# Sixteen pressure histories and the contact fraction of a rough pad

**Student:** You claim that a polyurethane pad with rms slope 0.3, pressed on oxide at 20 kPa, has the contact fraction

$$\frac{A}{A_0}=\operatorname{erf}\!\left(\frac{\sqrt2\,p}{E^*g}\right).$$

A random surface has endless detail. Why should one error function cover it?

**Lecturer:** Let us fix the premises first. The pad is a linear elastic half-space with a randomly rough surface. The oxide is rigid, flat and frictionless, and there is no adhesion. Pressure is positive in compression. $E^*=E/(1-\nu^2)$ is the pad's plane-strain modulus, for which I assume 100 MPa. The slope $g$ is the rms length of the full gradient, $g^2=\langle|\nabla h|^2\rangle$.

**Student:** And if my 0.3 came from a line trace?

**Lecturer:** Then it is the slope in one direction. On an isotropic surface both directions contribute equally, so $g$ is $\sqrt2$ times the trace value. Here I take 0.3 as the full gradient.

## From slope to pressure

**Student:** How does a slope become a pressure?

**Lecturer:** Press one ripple $h=a\cos qx$ completely flat. By Boussinesq's solution, a point force $F$ displaces the surface at distance $r$ by $F/(\pi E^*r)$. A pressure ripple of amplitude $P$ therefore gives a displacement ripple of amplitude

$$\frac{P}{\pi E^*}\,2\pi\int_0^\infty J_0(qr)\,dr=\frac{2P}{E^*q}.$$

Setting this equal to $a$ gives $P=E^*qa/2$. The mean-square pressure is $E^{*2}q^2a^2/8$ and the mean-square slope is $q^2a^2/2$, so their ratio is $E^{*2}/4$. This ratio does not depend on $q$, and mean squares of different ripples add. In full contact the pressure thus fluctuates about $p$ with standard deviation

$$\sigma=\frac{E^*g}{2}.$$

For our pad $\sigma$ is 15 MPa.

**Student:** That exceeds your nominal pressure. Full contact would need tension, which you have excluded.

**Lecturer:** Correct, so we must remove points from contact. Cut the roughness into $n$ levels of equal mean-square slope, from coarse to fine. The model has three rules, which put Persson's assumptions on a lattice:

1. Every point starts at pressure $p$.
2. Each level adds $+s$ or $-s$ with equal probability, independently of the other levels, with $s=\sigma/\sqrt n$.
3. A point whose pressure reaches zero leaves contact and never returns.

Let $p=ks$ with $k$ a positive integer.

## Four levels, counted in full

**Student:** Show me a case I can check by hand.

**Lecturer:** Take $n=4$ and $k=1$, so that $p=\sigma/2$. There are 16 equally likely histories. Compare our pad with a bonded pad, which follows rules 1 and 2 but can carry tension.

| Final pressure, in units of $s$ | Bonded pad | Still in contact |
|---:|---:|---:|
| 5 | 1 | 1 |
| 3 | 4 | 3 |
| 1 | 6 | 2 |
| −1 | 4 | 0 |
| −3 | 1 | 0 |

Six histories survive, so $A/A_0=6/16=3/8$.

**Student:** You threw away ten histories. Surely you also threw away load.

**Lecturer:** Add it up. The survivors carry $5+3\cdot3+2\cdot1=16$ units over 16 histories, an average of one unit, which is $p$. A point leaves at zero pressure, so its removal takes no load away, and the later steps average to zero.

**Student:** Fine. But 6 is just a count. Where is the law?

**Lecturer:** Look at the bonded column. Eleven histories end in compression and five in tension, and $11-5=6$.

**Student:** Coincidence.

**Lecturer:** It follows from the reflection principle. Take any history that touches zero and, after its first touch, exchange every up-step with a down-step. Down-up-up-up, for example, runs through the pressures 1, 0, 1, 2, 3. Its partner is 1, 0, −1, −2, −3. The exchange pairs each touching history that ends positive with one that ends negative. Every history that ends negative has touched zero, because it started positive and moves one unit at a time. Hence the positive endings that must be discarded are as numerous as the negative endings:

$$\frac{A}{A_0}=\Pr(\text{bonded pressure}>0)-\Pr(\text{bonded pressure}<0).$$

No step used $n=4$ or $k=1$. The identity is exact for every $n$ and $k$ in the model. Histories that end at zero are out of contact and enter neither term.

## Comparison with the general law

**Student:** I still see no error function.

**Lecturer:** Refine the levels: let $n\to\infty$ while $k/\sqrt n$ tends to the fixed ratio $p/\sigma$. By the central limit theorem the bonded pressure becomes Gaussian with mean $p$ and variance $\sigma^2$. The same difference of probabilities is then

$$\frac{A}{A_0}=\operatorname{erf}\!\left(\frac{p}{\sqrt2\,\sigma}\right)=\operatorname{erf}\!\left(\frac{\sqrt2\,p}{E^*g}\right).$$

At $p=\sigma/2$ this gives 0.3829, against 0.3750 from four levels. The small model is lower by 2.1 %. The sign rule is the same in both; the difference comes from replacing five possible pressures by a Gaussian.

**Student:** But $p=\sigma/2$ means 7.50 MPa on your pad. I asked about 20 kPa.

**Lecturer:** Then keep $k=1$ and add levels until one step equals your pressure. For even $n=2m$, the symmetry of the steps cancels all endings in the difference except those with equally many ups and downs:

$$\frac{A}{A_0}=\frac{1}{4^m}\binom{2m}{m}.$$

For $m=2$ this is again $3/8$. For your load, $s=p$ requires $n=(\sigma/p)^2$, which is 562500 levels. The formula gives 0.0010638, and the error function gives 0.0010638. Their relative difference is 1.5 × 10⁻⁷.

**Student:** And the straight-line law at light load?

**Lecturer:** Stirling's formula turns the binomial expression into $1/\sqrt{\pi m}$ for large $m$. With $m=n/2$ and $\sqrt n=\sigma/p$,

$$\frac{A}{A_0}\simeq\sqrt{\frac2\pi}\,\frac p\sigma=\sqrt{\frac8\pi}\,\frac{p}{E^*g}.$$

The first term of the error function's series, $\operatorname{erf}x\simeq 2x/\sqrt\pi$ for $x\ll1$, gives the same coefficient. For your pad the straight line yields 0.0010638, or 0.106 % of the nominal area.

The contact fraction $A/A_0$ is plotted against the nominal pressure $p$, with $E^*$ held at 100 MPa and $g$ at 0.3. The straight line follows the error function at light load, then rises above it and crosses full contact at 18.8 MPa, while the error function bends over and stays below 1.

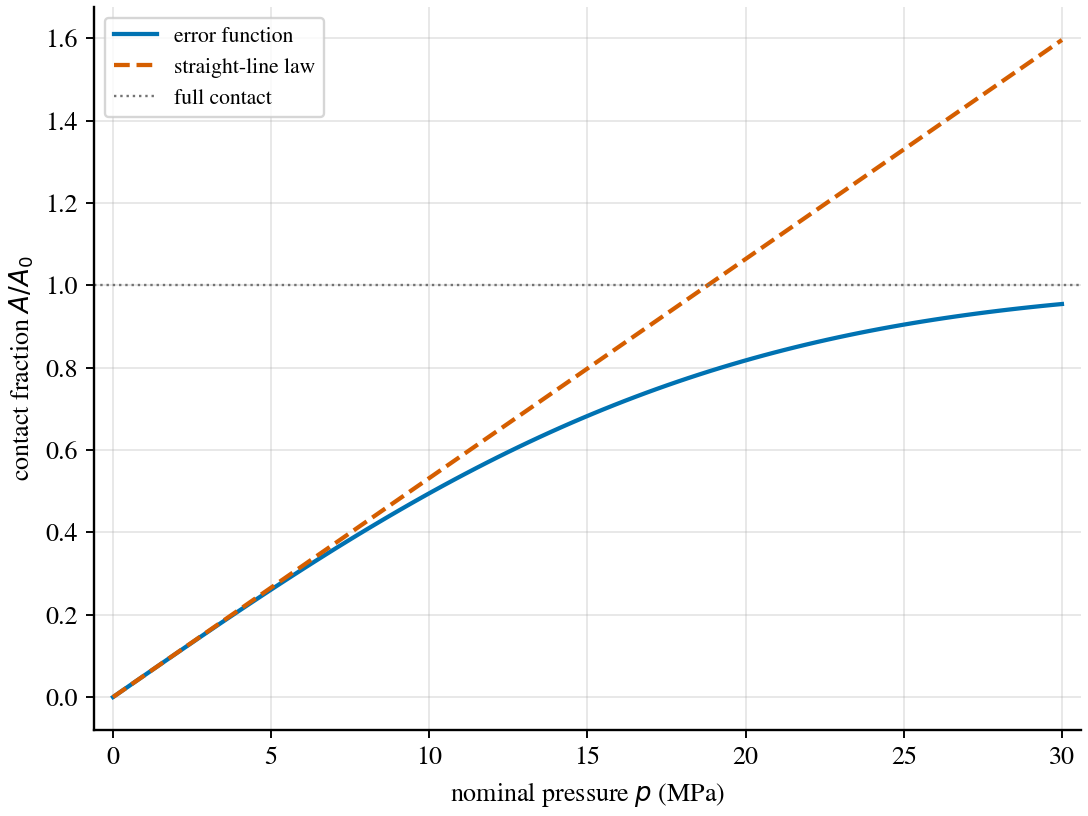

**Student:** So if I double the pressure, each contact is squeezed twice as hard?

**Lecturer:** Not on average, while the linear law holds. The area doubles with the load, so the mean pressure inside the contacts stays at

$$\frac{pA_0}{A}\simeq\sqrt{\frac{\pi}{8}}\,E^*g,$$

which is 18.8 MPa here. That value rests on the assumed modulus. With half the modulus, the light-load contact area would double and this pressure would halve.

**Student:** Then what I should remember is the subtraction.

**Lecturer:** Yes: compressed fraction minus tensile fraction of the bonded pad. Sixteen histories give $11/16-5/16$, and a Gaussian gives the error function.